Dynamical axion polariton gap: mode frequency and stiffness from reflection edges

Model

The model stands for a magnetic MnBi₂Te₄/Bi₂Te₃ superlattice in which inversion and time reversal are taken to be broken, so that neither pins the axion angle θ. Its deviation δθ from equilibrium couples to light. In SI units the Lagrangian density is

L = ½(ε₀εE² − B²/μ₀) + κ δθ E·B + J[(∂ₜδθ)² − m²δθ²].

Here κ = e²/(2πh) = αε₀c/π, α is the fine-structure constant, ε > 0 the background dielectric constant in the layer plane, m the angular frequency of the free mode and J > 0 its stiffness.

The sample is a homogeneous, lossless, insulating half-space facing vacuum, with its layers parallel to the surface. Light arrives at normal incidence, with E parallel to a uniform static field B₀ in the layer plane. The response is linear in the light field, δθ has no gradient energy, and ε, m and J are independent of frequency and of B₀. The surface carries no sheet current: the Hall sheet of a static θ is left out of the model.

Statement

Under these premises the permittivity is

ε(ω) = ε[1 + b²/(m² − ω²)],  b² = α²B₀²/(2π²μ₀εJ).  (1)

In Gaussian units, where the coupling is (α/4π²)δθ E·B and B₀²/μ₀ becomes B₀²/4π, this reads b² = α²B₀²/(8π³εJ). Light is totally reflected in the gap m < ω < √(m² + b²). The photon energy at the lower edge is M = ħm, and that at the upper edge, U, obeys

U² = M² + sB₀²,  s = ħ²α²/(2π²μ₀εJ).  (2)

Upper edges at two or more field strengths therefore determine m and the product εJ. Finding J requires ε as a separate input.

Data

The following readings are made for the exercise.

B₀ (T)    U (meV)
0.5    1.609
1.0    1.626
1.5    1.664
2.0    1.708

Each edge has an independent standard uncertainty σ = 0.003 meV, rounding included. The fields share one calibration factor of relative uncertainty u_B = 1 %. For ε the model assumes 85, the compiled high-frequency value of Bi₂Te₃ perpendicular to the c axis (Onishi 2024), with an assumed relative uncertainty u_ε = 10 %. The three sources of error are independent.

Inferred parameters

A weighted fit of (2) gives

M = (1.6009 ± 0.0025) meV,
s = (0.0890 ± 0.0035) meV²/T²,

where the uncertainties are those due to the edge readings. The fit has χ² = 1.2 for two degrees of freedom. The stiffness is

J/ħ² = 1.77 × 10¹⁸ eV⁻¹ cm⁻³,

with a total relative uncertainty of 11 %. At the highest field, ħb = 0.597 meV and the gap has the width

Δ = U − M = (0.1075 ± 0.0042) meV.

These values belong to the model and its made-up data.

The gap of total reflection between the two edges opens almost quadratically with B₀, because the upper edge U = √(M² + sB₀²) rises while the lower edge stays at M. The curves are drawn for the fitted M = 1.6009 meV and s = 0.0890 meV²/T², and all four readings lie within σ = 0.003 meV of the upper one. The edges meet at B₀ = 0, so extrapolating the readings to zero field gives the energy of the free mode.

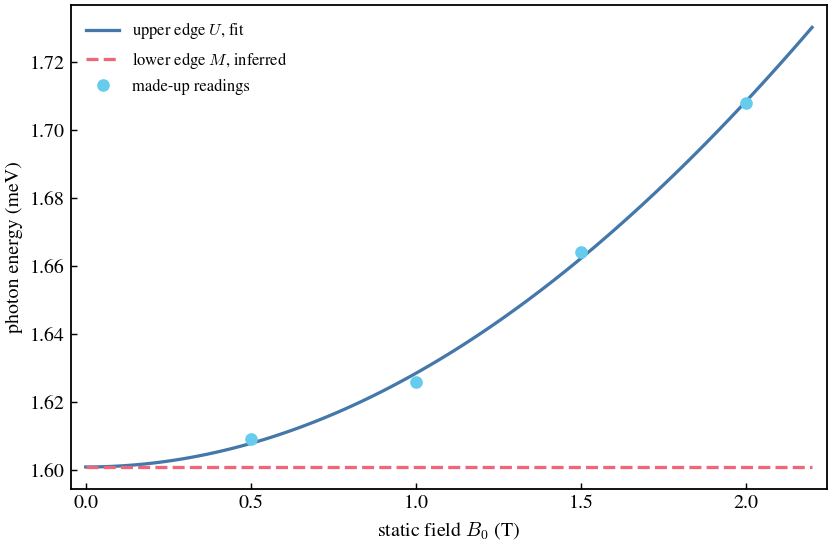

Proof of the statement

The Lagrangian gives D = ∂L/∂E = ε₀εE + κδθB and H = −∂L/∂B = B/μ₀ − κδθE. Both δθ and E are of first order in the light field, so to that order

D = ε₀εE + κδθB₀,  H = B/μ₀.

The Euler–Lagrange equation for δθ is 2J(∂ₜ² + m²)δθ = κB₀E. For time dependence exp(−iωt),

δθ = κB₀E/[2J(m² − ω²)].

Inserting this in D = ε₀ε(ω)E gives (1) with b² = κ²B₀²/(2ε₀εJ), and κ²/ε₀ = α²/(π²μ₀) gives the stated form of b².

Maxwell's equations then yield the wave number k = nω/c, with

n² = ε(ω) = ε(m² + b² − ω²)/(m² − ω²).

Continuity of tangential E and H gives the reflection amplitude r = (1 − n)/(1 + n). For m² < ω² < m² + b² the numerator of n² is positive and the denominator negative. The decaying wave has n = iq with q > 0, and |r|² = (1 + q²)/(1 + q²) = 1. Below and above this interval n is real and positive, so |r| < 1. Multiplying the upper-edge condition ω² = m² + b² by ħ² gives (2).

Inversion

With x = B₀² and y = U², equation (2) is the straight line y = M² + sx. To first order, yᵢ has the uncertainty 2Uᵢσ and hence the weight wᵢ = 1/(2Uᵢσ)². Define

W = Σwᵢ,  x̄ = Σwᵢxᵢ/W,  ȳ = Σwᵢyᵢ/W,  S = Σwᵢ(xᵢ − x̄)².

Minimising χ² = Σwᵢ(yᵢ − M² − sxᵢ)² gives

s = Σwᵢ(xᵢ − x̄)yᵢ/S,  M² = ȳ − sx̄,

and (2) then gives J/ħ² = α²/(2π²μ₀εs).

Propagation of errors

Errors are carried to first order with the weights held fixed. Both ȳ and s are linear in the independent yᵢ, whose variances are 1/wᵢ. Hence var ȳ = 1/W and var s = σ_s² = 1/S. Their covariance is proportional to Σwᵢ(xᵢ − x̄), which vanishes. It follows that

σ_M = √(1/W + x̄²/S)/(2M),  cov(M², s) = −x̄/S.

The correlation coefficient of M² and s is −0.79, so the error of the gap is computed from the uncorrelated pair ȳ, s. On the fitted line U² = ȳ + s(x − x̄). Differentiating Δ = U − M gives

σ_Δ² = [1/(2U) − 1/(2M)]²/W + [(x − x̄)/(2U) + x̄/(2M)]²/S.

If the true fields are λ times the readings, the true slope is s/λ², while M and the gap at a given field setting are unchanged. Thus J ∝ λ²/(εs), and

(σ_J/J)² = (σ_s/s)² + u_ε² + (2u_B)².

The three contributions to σ_J/J, added in quadrature, are 4.0 %, 10 % and 2.0 %. The dielectric constant is the largest source and supplies 84 % of the variance of J. It does not enter the inferred M or Δ.